\section*{Sacrificial silicon budget for disulfide films}

A silicon film of thickness $t_{\mathrm{Si}}$ is converted into a metal disulfide in two exposures. The hexafluoride $\mathrm{MF_6}$ first turns the silicon into metal M, and $\mathrm{H_2S}$ then turns the metal into $\mathrm{MS_2}$. The problems below find the thickness of sulfide that a given thickness of silicon can supply. At each \emph{Pause and predict}, write down an answer before you read the solution.

\textbf{Premises.}
\begin{itemize}
\item Silicon is the sole reductant, and all of it is consumed.
\item All fluorine leaves in volatile silicon fluorides. All metal stays in the film.
\item $\mathrm{MF_6}$ is removed before $\mathrm{H_2S}$ enters, and none is supplied afterwards.
\item The films are flat, free of pores and of equal area.
\end{itemize}

\textbf{Conventions.} A thickness $t$ is a volume per substrate area. A molar volume $V$ is the volume of one mole of formula units, so $V_{\mathrm{Si}}$ refers to one mole of Si atoms and $V_{\mathrm{MS_2}}$ to one mole of $\mathrm{MS_2}$ units.

\subsection*{Problem 1. How much silicon does one metal atom cost?}

Let the silicon leave as $\mathrm{SiF}_y$. If several fluorides leave together, $y$ is the mean number of fluorine atoms per departing silicon atom. Find the number of silicon atoms consumed per metal atom deposited, and evaluate it for $\mathrm{SiF_4}$.

\emph{Pause and predict.} Does one metal atom cost more or less than one silicon atom when $y=4$?

\textbf{Solution.} Write the reaction for one metal atom with unknown coefficients $b$ and $d$:
\begin{equation}
\mathrm{MF_6}+b\,\mathrm{Si}\longrightarrow \mathrm{M}+d\,\mathrm{SiF}_y .
\end{equation}
The fluorine balance is $6=yd$, and the silicon balance is $b=d$. Hence
\begin{equation}
b=\frac{6}{y}.
\end{equation}
For $y=4$ this gives $b=3/2$, which is more than one silicon atom per metal atom. In whole numbers,
\begin{equation}
2\,\mathrm{MF_6}+3\,\mathrm{Si}\longrightarrow 2\,\mathrm{M}+3\,\mathrm{SiF_4}.
\end{equation}
Counting electrons gives the same ratio. Each metal atom goes from oxidation state $+6$ to $0$ and takes up six electrons, while each silicon atom goes from $0$ to $+4$ and gives up four. Two metal atoms therefore balance three silicon atoms.

\subsection*{Problem 2. Does sulfidation change the budget?}

The metal is now fully converted by $\mathrm{H_2S}$, with $\mathrm{H_2}$ as by-product. Balance this step, and then write the overall reaction for $y=4$.

\emph{Pause and predict.} Three silicon atoms have produced two metal atoms. How many $\mathrm{MS_2}$ units will they produce?

\textbf{Solution.} Two sulfur atoms per metal atom require two $\mathrm{H_2S}$ molecules, whose four hydrogen atoms leave as two $\mathrm{H_2}$:
\begin{equation}
\mathrm{M}+2\,\mathrm{H_2S}\longrightarrow \mathrm{MS_2}+2\,\mathrm{H_2}.
\end{equation}
The number of metal atoms is unchanged, so three silicon atoms produce two $\mathrm{MS_2}$ units. Adding twice this reaction to the reduction step cancels the metal:
\begin{equation}
2\,\mathrm{MF_6}+3\,\mathrm{Si}+4\,\mathrm{H_2S}\longrightarrow
2\,\mathrm{MS_2}+3\,\mathrm{SiF_4}+4\,\mathrm{H_2}.
\end{equation}
The silicon fixes the amount of metal in the first exposure, and the second exposure adds sulfur to that fixed amount. Under the premises, a longer exposure to either gas after complete conversion adds no further $\mathrm{MS_2}$.

\subsection*{Problem 3. From atoms to thickness}

Derive the ratio $t_{\mathrm{MS_2}}/t_{\mathrm{Si}}$ for general $y$ and for $y=4$. Go through the intermediate metal film, whose molar volume is $V_{\mathrm M}$.

\emph{Pause and predict.} Will $V_{\mathrm M}$ appear in the final ratio?

\textbf{Solution.} The silicon film holds $t_{\mathrm{Si}}/V_{\mathrm{Si}}$ moles per area. By Problem 1, each mole of silicon yields $y/6$ moles of metal, so the metal film has the thickness
\begin{equation}
t_{\mathrm M}=\frac{y}{6}\,\frac{V_{\mathrm M}}{V_{\mathrm{Si}}}\,t_{\mathrm{Si}} .
\end{equation}
Sulfidation keeps the moles of metal per area, $t_{\mathrm M}/V_{\mathrm M}$, and gives each mole the new volume $V_{\mathrm{MS_2}}$:
\begin{equation}
t_{\mathrm{MS_2}}=\frac{V_{\mathrm{MS_2}}}{V_{\mathrm M}}\,t_{\mathrm M}
=\frac{y}{6}\,\frac{V_{\mathrm{MS_2}}}{V_{\mathrm{Si}}}\,t_{\mathrm{Si}} .
\end{equation}
The volume $V_{\mathrm M}$ cancels, so the density of the intermediate metal has no influence on the final thickness. With $\mathrm{SiF_4}$ as the by-product, $y=4$ and
\begin{equation}
\boxed{\;\frac{t_{\mathrm{MS_2}}}{t_{\mathrm{Si}}}=\frac{2\,V_{\mathrm{MS_2}}}{3\,V_{\mathrm{Si}}}\;}
\end{equation}
The factor $2/3$ is the number of metal atoms per silicon atom. The ratio of molar volumes converts this ratio of amounts into a ratio of thicknesses.

\subsection*{Problem 4. Can a balance reveal the by-product?}

The factor $2/3$ rests on $y=4$. Suppose the film is weighed before the first exposure, between the exposures, and after full sulfidation. Let $\Delta_1$ and $\Delta_2$ be the mass changes in the first and second exposure. Express $\Delta_2/\Delta_1$ through $y$ and the atomic masses $m$, and solve for $y$. Compare $\mathrm{SiF_4}$ with $\mathrm{SiF_2}$ for molybdenum.

\emph{Pause and predict.} Do you need the silicon thickness to interpret the ratio?

\textbf{Solution.} Per metal atom, the first exposure adds one M and removes $6/y$ silicon atoms. The second adds two sulfur atoms. Therefore
\begin{equation}
\frac{\Delta_2}{\Delta_1}=\frac{2m_{\mathrm S}}{m_{\mathrm M}-6m_{\mathrm{Si}}/y}.
\end{equation}
The number of metal atoms multiplies both changes and drops out, and the silicon thickness drops out with it. Writing $\rho=\Delta_2/\Delta_1$ and solving for $y$ gives
\begin{equation}
y=\frac{6m_{\mathrm{Si}}}{m_{\mathrm M}-2m_{\mathrm S}/\rho}.
\end{equation}
Take the masses 95.95 amu for Mo, 32.06 amu for S and 28.085 amu for Si. The ratio is then 1.19 for $\mathrm{SiF_4}$ and 5.48 for $\mathrm{SiF_2}$. In both cases the first exposure makes the film heavier, but the gain per metal atom is smaller for $\mathrm{SiF_2}$ because twice as much silicon leaves. Under the stated premises the two mass changes thus determine $y$, and with it the factor $y/6$ in the thickness ratio.

Solving for $y$ amounts to reading the plotted curve backwards, from a measured $\Delta_2/\Delta_1$ to the mean fluorine number $y$, here for molybdenum with the atomic masses fixed at the values above. The ratio falls steadily from 5.48 for pure $\mathrm{SiF_2}$ to 1.19 for pure $\mathrm{SiF_4}$, so each value in between belongs to a single $y$. The curve is steepest near $\mathrm{SiF_2}$ and flattens towards $\mathrm{SiF_4}$, where a given change in $y$ shifts the ratio less.

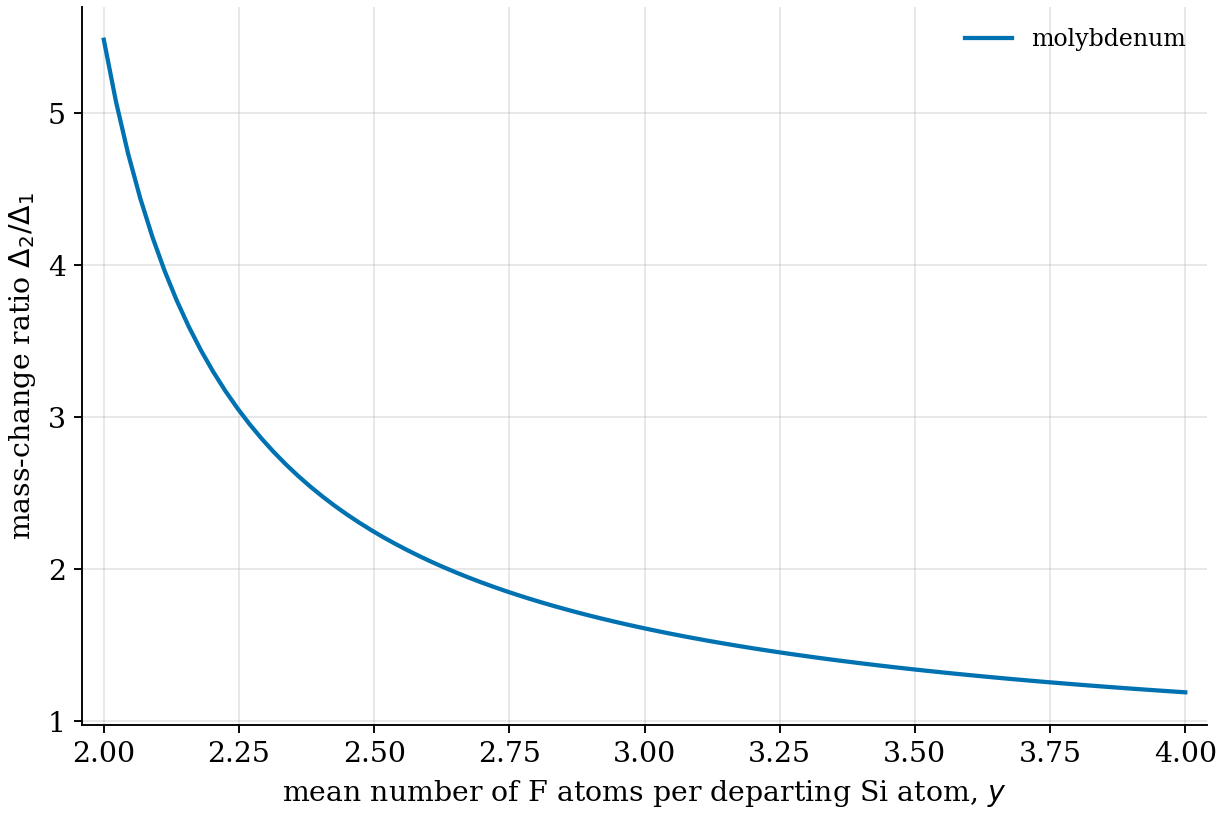

\subsection*{Problem 5. The two molar volumes}

Find $V_{\mathrm{MoS_2}}$ from the hexagonal lattice constants $a$ and $c$ of the 2H structure, and $V_{\mathrm{Si}}$ from the number density $n_{\mathrm{Si}}$ of silicon atoms. The compiled values for bulk $\mathrm{MoS_2}$ at 300 K are $a=$ 3.16 \AA{} and $c=$ 12.294 \AA{} (arXiv:1605.07067). For the amorphous silicon, use an assumed density $n_{\mathrm{Si}}$ of 49 atoms per nm$^3$. The sulfide film is assigned the bulk lattice constants.

\emph{Pause and predict.} The 2H cell spans two layers, each with one Mo atom per in-plane cell. By what number must the cell volume be divided?

\textbf{Solution.} The in-plane lattice vectors have length $a$ and enclose $120^\circ$, so they span the area $\sqrt3\,a^2/2$. The cell volume is
\begin{equation}
\Omega=\frac{\sqrt3}{2}\,a^2c .
\end{equation}
The cell contains two $\mathrm{MoS_2}$ units, so one unit occupies $\Omega/2$. With the Avogadro constant $N_{\mathrm A}$,
\begin{equation}
V_{\mathrm{MoS_2}}=\frac{\sqrt3}{4}\,N_{\mathrm A}a^2c,
\qquad
V_{\mathrm{Si}}=\frac{N_{\mathrm A}}{n_{\mathrm{Si}}}.
\end{equation}
The values are $V_{\mathrm{MoS_2}}=$ 32.0 cm$^3$/mol and, for the model silicon, $V_{\mathrm{Si}}=$ 12.3 cm$^3$/mol. A formula unit of the sulfide takes up more room than a silicon atom. This expansion outweighs the factor $2/3$, and the thickness ratio comes out above one, at 1.74.

\subsection*{Problem 6. The price of one layer}

Let the $\mathrm{MoS_2}$ layers lie parallel to the substrate, so that one layer has the thickness $c/2$. Find the silicon thickness $t_1$ needed for one complete layer when the by-product is $\mathrm{SiF_4}$.

\emph{Pause and predict.} If the layers were spaced further apart at the same $a$, would one layer cost more silicon?

\textbf{Solution.} Insert $t_{\mathrm{MoS_2}}=c/2$ into the thickness ratio and solve for the silicon thickness:
\begin{equation}
t_1=\frac{c}{2}\,\frac{3V_{\mathrm{Si}}}{2V_{\mathrm{MoS_2}}}
=\frac{c}{2}\cdot\frac{3}{2n_{\mathrm{Si}}}\cdot\frac{4}{\sqrt3\,a^2c}
=\frac{\sqrt3}{a^2n_{\mathrm{Si}}}.
\end{equation}
The lattice constant $c$ cancels, so wider spacing leaves the cost unchanged. A direct count agrees. One layer holds $2/(\sqrt3\,a^2)$ metal atoms per area, and multiplying by $3/2$ gives $\sqrt3/a^2$ silicon atoms per area. Division by $n_{\mathrm{Si}}$ turns this into a thickness.

For the model silicon, $t_1=$ 0.354 nm. The number of layers that a silicon film can supply is
\begin{equation}
N=\frac{t_{\mathrm{Si}}}{t_1}=\frac{a^2n_{\mathrm{Si}}\,t_{\mathrm{Si}}}{\sqrt3}.
\end{equation}
If each layer is completed before the next one starts, a fractional $N$ means that the last layer covers part of the area.

\subsection*{Problem 7. $\mathrm{MoS_2}$ from a thin amorphous silicon film}

An amorphous silicon film of thickness 1 nm is fully converted with $\mathrm{MoF_6}$ and then $\mathrm{H_2S}$, and the silicon leaves as $\mathrm{SiF_4}$. Use the data of Problem 5 and the layer orientation of Problem 6.
\begin{enumerate}
\item[(a)] How thick is the $\mathrm{MoS_2}$ film, and how far does the top surface move?
\item[(b)] How many complete layers can form if each layer is completed before the next one starts?
\item[(c)] For which silicon densities does the answer to (b) stay the same?
\item[(d)] What thickness would result if the silicon left as $\mathrm{SiF_2}$?
\end{enumerate}

\emph{Pause and predict.} Does the surface rise or sink, given that all the silicon disappears?

\textbf{Solution.} (a) The thickness ratio gives
\begin{equation}
t_{\mathrm{MoS_2}}=\frac{2V_{\mathrm{MoS_2}}}{3V_{\mathrm{Si}}}\,t_{\mathrm{Si}}
=\frac{a^2c\,n_{\mathrm{Si}}}{2\sqrt3}\,t_{\mathrm{Si}},
\end{equation}
which is 1.74 nm. The substrate surface stays in place and the sulfide replaces the silicon, so the top surface rises by $t_{\mathrm{MoS_2}}-t_{\mathrm{Si}}=$ 0.736 nm.

(b) The layer number is $N=$ 2.82. Two layers can be completed, and the third covers a fraction 0.82 of the area. Three complete layers would need a silicon film of 1.06 nm.

(c) Two complete layers with a partial third require $2<N<3$. Solving the expression for $N$ for the density gives
\begin{equation}
\frac{2\sqrt3}{a^2t_{\mathrm{Si}}}<n_{\mathrm{Si}}<\frac{3\sqrt3}{a^2t_{\mathrm{Si}}}.
\end{equation}
The limits are 34.7 and 52.0 atoms per nm$^3$, and the assumed density lies between them. The thickness in (a) is proportional to $n_{\mathrm{Si}}$, so a given percentage change in the density changes the thickness by the same percentage.

(d) For $\mathrm{SiF_2}$ the factor $y/6$ falls from $2/3$ to $1/3$. The same silicon film then yields half the sulfide thickness, 0.868 nm.

For the model film with $\mathrm{SiF_4}$ as by-product, the budget is therefore 1 nm of silicon for 1.74 nm of $\mathrm{MoS_2}$.